Question: What fraction of the mass of a Flory-distributed resist polymer is in short oligomers?

I am modelling the resin of a 193 nm methacrylate photoresist as a polymer with the most probable (Flory) distribution and a number-average length of 30 repeat units. I want to know how much of it consists of chains of at most 4 units. Summing the distribution gives 1 − p⁴, where p is the propagation probability, and that comes to 12.7 %. But this counts chains, and I need their share of the mass. What is the formula for the weight fraction, how is it derived, and why do the two fractions differ?

Answer

Chains of at most n units make up the fraction 1 − pⁿ of the molecules and the fraction 1 − pⁿ[1 + n(1 − p)] of the mass. For your resin the second expression gives 1.04 %. The nine problems below build the formula from the growth rule of a single chain and then apply it to your numbers.

Premises and notation

(A) Chains are linear, and each starts with one unit. At every step a growing chain either adds one unit, with probability p, or stops for good, with probability q = 1 − p. The steps are independent, and p, with 0 < p < 1, has the same value for every chain and every length. Chains neither join nor break.

(B) The sample contains so many chains, N in all, that fractions may be set equal to probabilities. A chain that stopped at one unit belongs to the sample. Monomer that never started a chain does not.

(C) A chain of k units has the mass km, with the same m for every unit. Problem 8 replaces this premise by a wider one.

The integer n ≥ 1 is the cut-off, and an oligomer is a chain with k ≤ n. Weight fraction means fraction of the total mass. The sign Σ[k=a..b] denotes a sum over the integers from a to b, and a bare Σ runs over k from 1 to ∞.

Problem 1. The distribution of lengths

Find the fraction x(k) of chains that have k units. Show that it is normalised, and express p through the number-average length L = Σ k x(k).

Solution. A chain ends with k units if it adds a unit k − 1 times and then stops. The steps are independent, so their probabilities multiply:

x(k) = q pᵏ⁻¹,   k = 1, 2, 3, …   (1)

This is the most probable distribution. Its moments follow from the geometric series Σ[k=0..∞] pᵏ = 1/(1 − p), which converges for |p| < 1 and may be differentiated term by term there. We need three sums:

Σ pᵏ⁻¹ = 1/q,   Σ k pᵏ⁻¹ = 1/q²,   Σ k² pᵏ⁻¹ = (1 + p)/q³.   (2)

The first is the geometric series with its index shifted, and the second is its derivative with respect to p. For the third, multiply the second by p and differentiate again, which gives d/dp [p/(1 − p)²] = 1/q² + 2p/q³ = (1 + p)/q³.

The first sum gives Σ x(k) = 1, so the distribution is normalised. The second gives

L = 1/q,   that is,   p = 1 − 1/L.   (3)

The number-average length therefore fixes the whole distribution. Since x(k + 1)/x(k) = p < 1, each length is less numerous than the one before it.

Problem 2. Counting the oligomers

Find the number fraction F(n) of chains with at most n units.

Solution. Sum (1) as a finite geometric series:

F(n) = q Σ[k=1..n] pᵏ⁻¹ = q (1 − pⁿ)/(1 − p).

The factors q and 1 − p cancel, leaving

F(n) = 1 − pⁿ.   (4)

The growth rule gives the same result directly. A chain is longer than n units if and only if its first n steps are all additions. That has the probability pⁿ, and the oligomers are the remaining chains. Equation (4) is the expression in your question. In it every chain counts once, whatever its mass.

Problem 3. From numbers to weights

Find the weight fraction w(k) of chains with k units and locate its maximum. Then find the weight-average length L_w = Σ k w(k) and the dispersity Đ = L_w/L.

Solution. There are N x(k) chains of length k, and by premise (C) their combined mass is N x(k) km. Summing over k gives the total mass NLm. In the ratio of the two, N and m cancel:

w(k) = k x(k)/L = k q² pᵏ⁻¹.   (5)

The second sum in (2) confirms that Σ w(k) = 1. The factor k/L is what separates weight from number: a chain shorter than the average has a smaller share of the mass than of the count, and a longer chain has a larger one.

To locate the maximum, form the ratio of neighbouring terms:

w(k + 1)/w(k) = p (k + 1)/k.

It exceeds 1 when qk < p, that is, when k < L − 1, and it equals 1 at k = L − 1. For an integer L the weight distribution thus rises to a maximum shared by the lengths L − 1 and L, and falls beyond them.

The third sum in (2) gives

L_w = (1 + p)/q,   Đ = 1 + p.   (6)

For later use, write the dispersity through the variance σ² = Σ k² x(k) − L² of the number distribution. The first equality in (5) holds for any distribution of lengths and gives L_w = (σ² + L²)/L. Hence

Đ = 1 + σ²/L²,   (7)

and for the distribution (1) the variance is σ² = (1 + p)/q² − 1/q² = p/q².

Problem 4. Weighing the oligomers

Find the weight fraction W(n) of chains with at most n units in closed form, and check it against (5).

Solution. By (5),

W(n) = q² Σ[k=1..n] k pᵏ⁻¹.

The sum is the derivative with respect to p of the finite geometric series

Σ[k=0..n] pᵏ = (1 − pⁿ⁺¹)/(1 − p).

Differentiating the right side with the quotient rule gives

Σ[k=1..n] k pᵏ⁻¹ = [1 − pⁿ⁺¹ − (n + 1) pⁿ (1 − p)]/(1 − p)².

Multiplication by q² removes the denominator. Taking pⁿ out of the last two terms leaves

W(n) = 1 − pⁿ [p + (n + 1) q].

Since p + q = 1, the bracket equals 1 + nq, and so

W(n) = 1 − pⁿ [1 + n(1 − p)].   (8)

This holds for every integer n ≥ 1 and every 0 < p < 1 under premises (A) to (C).

For the check, put n = 1. Then W(1) = 1 − p(2 − p) = q², which is w(1). Raising the cut-off from n − 1 to n adds

W(n) − W(n − 1) = pⁿ⁻¹ [1 + (n − 1) q − p(1 + nq)] = pⁿ⁻¹ [nq − npq] = n q² pⁿ⁻¹,

which is w(n). These two statements prove (8) a second time, by induction. As n → ∞, both pⁿ and npⁿ tend to zero, so W tends to 1 and the whole mass is accounted for.

Problem 5. The chains that are left

Remove every oligomer and keep every longer chain. Find the number-average length L′ and the dispersity Đ′ of what remains, and use L′ to interpret the bracket in (8).

Solution. The remaining chains are the fraction pⁿ of the original ones. Write their lengths as k = n + j with j = 1, 2, 3, … Among them, the fraction with a given j is

x(n + j)/pⁿ = q pⁿ⁺ʲ⁻¹/pⁿ = q pʲ⁻¹ = x(j).

The excess length j thus has the same distribution as the original length k, with mean L and variance p/q². Adding the constant n shifts the mean and leaves the variance unchanged. With (7), applied to the remaining chains,

L′ = L + n,   Đ′ = 1 + (p/q²)/(L + n)² = 1 + p/(1 + nq)².   (9)

Comparison with (6) shows that the removal lowers the dispersity.

Now weigh what remains. There are Npⁿ chains of mean mass (L + n)m, out of an original mass NLm. Their weight fraction is

1 − W(n) = pⁿ (L + n)/L = pⁿ (1 + nq),

which is (8) again. Each factor now has a meaning: pⁿ is the share of the chains that are long, and 1 + nq is the mean mass of a long chain divided by the mean mass of all chains.

Problem 6. Why the two fractions differ

Show that W(n) < F(n). Express their ratio through the mean length L_olig of the oligomers, and find an upper bound on it.

Solution. Subtracting (8) from (4) gives

F(n) − W(n) = nq pⁿ,   (10)

which is positive. The mean length of the oligomers is the number of units they contain divided by the number of oligomers:

L_olig = (Σ[k=1..n] k x(k))/F(n).

By (5) the numerator is L W(n), so

W(n)/F(n) = L_olig/L.   (11)

To bound L_olig, compare it with the midpoint c = (n + 1)/2 of the lengths 1 to n. In the sum Σ[k=1..n] (k − c) x(k), pair each k < c with its mirror image n + 1 − k. A pair contributes

(k − c) [x(k) − x(n + 1 − k)].

The first factor is negative. The second is positive, because x falls with length. An unpaired middle term has k = c and contributes zero. The sum is therefore at most zero, which means L_olig ≤ c, and (11) becomes

W(n)/F(n) ≤ (n + 1)/(2L).   (12)

The oligomers' share of the mass is smaller than their share of the count by the ratio of their mean length to the mean length of the whole sample.

Problem 7. Dependence on the average length

At fixed n, show that W falls as L rises. Then enclose F and W between simple bounds and find their behaviour for large L.

Solution. Write (8) as W = 1 − (n + 1) pⁿ + n pⁿ⁺¹ and differentiate:

dW/dp = −n(n + 1) pⁿ⁻¹ (1 − p).   (13)

This is negative for 0 < p < 1, and p rises with L by (3). So W falls steadily from 1 at L → 1 to 0 at L → ∞, and each value between belongs to one value of L.

For the bounds, use Bernoulli's inequality, (1 − q)ʳ ≥ 1 − rq for integers r ≥ 0 and 0 < q < 1. With r = k − 1 it gives

1 − (k − 1) q ≤ pᵏ⁻¹ ≤ 1.

Insert this into the sums for F and W, and use

Σ[k=1..n] (k − 1) = n(n − 1)/2,
Σ[k=1..n] k = n(n + 1)/2,
Σ[k=1..n] k(k − 1) = (n − 1) n (n + 1)/3.

With q = 1/L the results are

(n/L) [1 − (n − 1)/(2L)] ≤ F(n) ≤ n/L,   (14)

U [1 − 2(n − 1)/(3L)] ≤ W(n) ≤ U,   where U = n(n + 1)/(2L²).   (15)

Both square brackets tend to 1 as L → ∞ at fixed n. In that limit the number fraction falls as 1/L and the weight fraction as 1/L². One factor 1/L is the probability q of stopping at a given step, and the second comes from the factor k/L in (5).

The number-average length L is varied in the plot, which shows F and W on logarithmic axes at the fixed cut-off n = 4, together with their upper bounds from (14) and (15). As L grows, the two fractions approach these straight lines, of slope −1 for F and −2 for W, so the ratio F/W keeps increasing. At the marked length of your resin, L = 30, the oligomers make up 12.7 % of the chains but only 1.04 % of the mass.

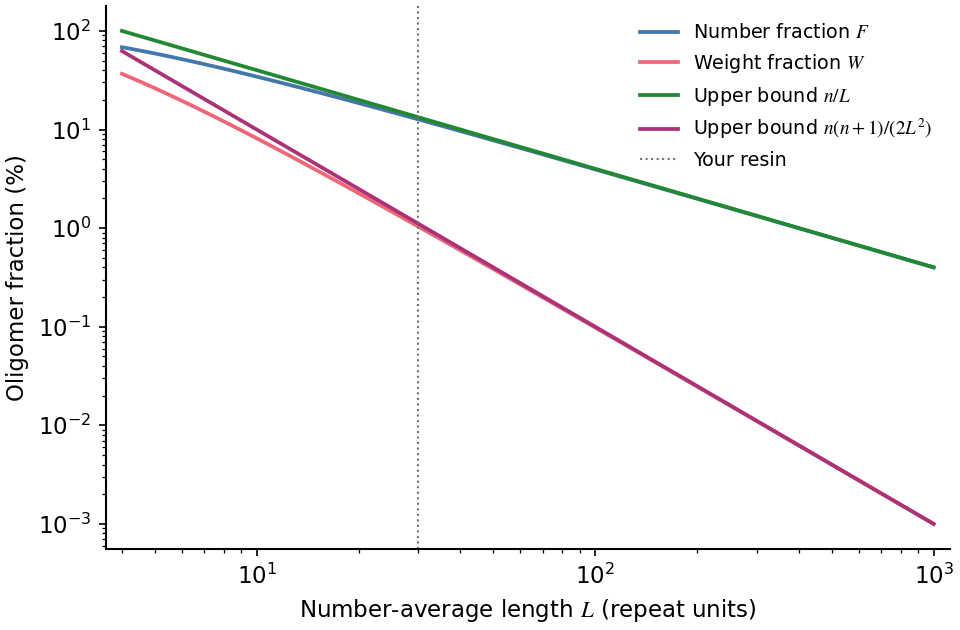

Problem 8. Copolymers and end groups

Replace (C) by the following premise, and find the oligomer weight fraction W_end(n).

(C′) Each unit is of type i, with mass mᵢ, with a probability fᵢ that depends neither on its position nor on the length of its chain. Every chain also carries end groups of total mass m_end ≥ 0. Premises (A) and (B) still govern the lengths.

Solution. Let m now denote the mean unit mass, the sum of fᵢmᵢ over the types. The mean of a sum is the sum of the means, so chains of length k have the mean mass km + m_end.

The oligomers then have the mass

N Σ[k=1..n] (km + m_end) x(k) = N [mL W(n) + m_end F(n)],

where W and F are the functions (8) and (4). The whole sample has the mass N(mL + m_end). Define the end groups' share of the total mass as

ε = m_end/(mL + m_end).

The ratio of the two masses is W_end = (1 − ε) W + ε F. With (10) this becomes

W_end(n) = W(n) + ε nq pⁿ = 1 − pⁿ [1 + (1 − ε) n(1 − p)].   (16)

For m_end = 0 this is (8), so (8) holds for a copolymer obeying (C′) whatever its composition. End groups move the weight fraction from W towards F, because their mass is the same for every chain and is therefore distributed like the count. Using (11), the factor by which they raise it is

W_end/W = [1 + m_end/(m L_olig)]/[1 + m_end/(mL)].   (17)

Problem 9. The methacrylate resin

Model the resin as a polymer obeying (A) to (C), with L = 30 and n = 4.

(a) Find the number and weight fractions of oligomers.
(b) Compare them with the bounds of Problems 6 and 7.
(c) Find the effect of removing all the oligomers.
(d) Find the number-average length at which a most probable distribution has half the oligomer weight fraction.
(e) Repeat the weight fraction under (C′), with an assumed mean unit mass of 200 amu and an assumed end-group mass of 100 amu per chain.

Solution. (a) Equation (3) gives p = 1 − 1/30 = 0.96667. The two factors in (8) are

p⁴ = 0.87319,   1 + 4q = 1.13333.

Equations (4) and (8) then give

F(4) = 1 − 0.87319 = 0.12681, or 12.7 %,

W(4) = 1 − 0.98961 = 0.01039, or 1.04 %.

The separate lengths contribute as follows, by (1) and (5):

k = 1:   3.33 % of the chains,   0.111 % of the mass
k = 2:   3.22 % of the chains,   0.215 % of the mass
k = 3:   3.11 % of the chains,   0.311 % of the mass
k = 4:   3.01 % of the chains,   0.401 % of the mass

The chains of four units are the least numerous of the oligomers, yet they carry the largest part of the oligomer mass, 38.6 % of it. By (11) the mean oligomer has L_olig = 2.46 units. The number fraction thus exceeds the weight fraction by the factor L/L_olig = 12.2.

(b) The bounds (14) and (15) read

12.67 % ≤ F(4) ≤ 13.33 %,

1.037 % ≤ W(4) ≤ 1.111 %.

They enclose the values 12.68 % and 1.039 % from (a). The ratio W/F = 0.0819 lies below the bound 0.0833 set by (12).

(c) Removing the oligomers takes away 12.7 % of the molecules at the cost of 1.04 % of the mass. By (9) the number-average length rises from 30 to 34. By (6) and (9) the dispersity falls from 1.97 to 1.75.

(d) The condition is

1 − (1 − 1/L)⁴ (1 + 4/L) = 0.00519.

By (13) it has a single solution with L > 1. The upper bound in (15) shows that this solution cannot exceed √(10/0.00519) = 43.9, and solving numerically gives L = 42.9. At that length the number fraction of oligomers is 9.01 %, which is more than half of its former value.

(e) With the assumed masses, the mean chain has the mass mL + m_end = 6100 amu, of which the end groups make up ε = 1.64 %. Equation (16) gives

W_end(4) = 1.23 %.

For this model the end groups raise the oligomer weight fraction by the factor 1.18. The relative increase is larger than ε because, by (17), the same end-group mass is added to 2.46 units in the mean oligomer and to 30 units in the mean chain.

With chain mass proportional to length, as in (C), the result for your resin is that chains of at most 4 units make up 12.7 % of the molecules and 1.04 % of the mass.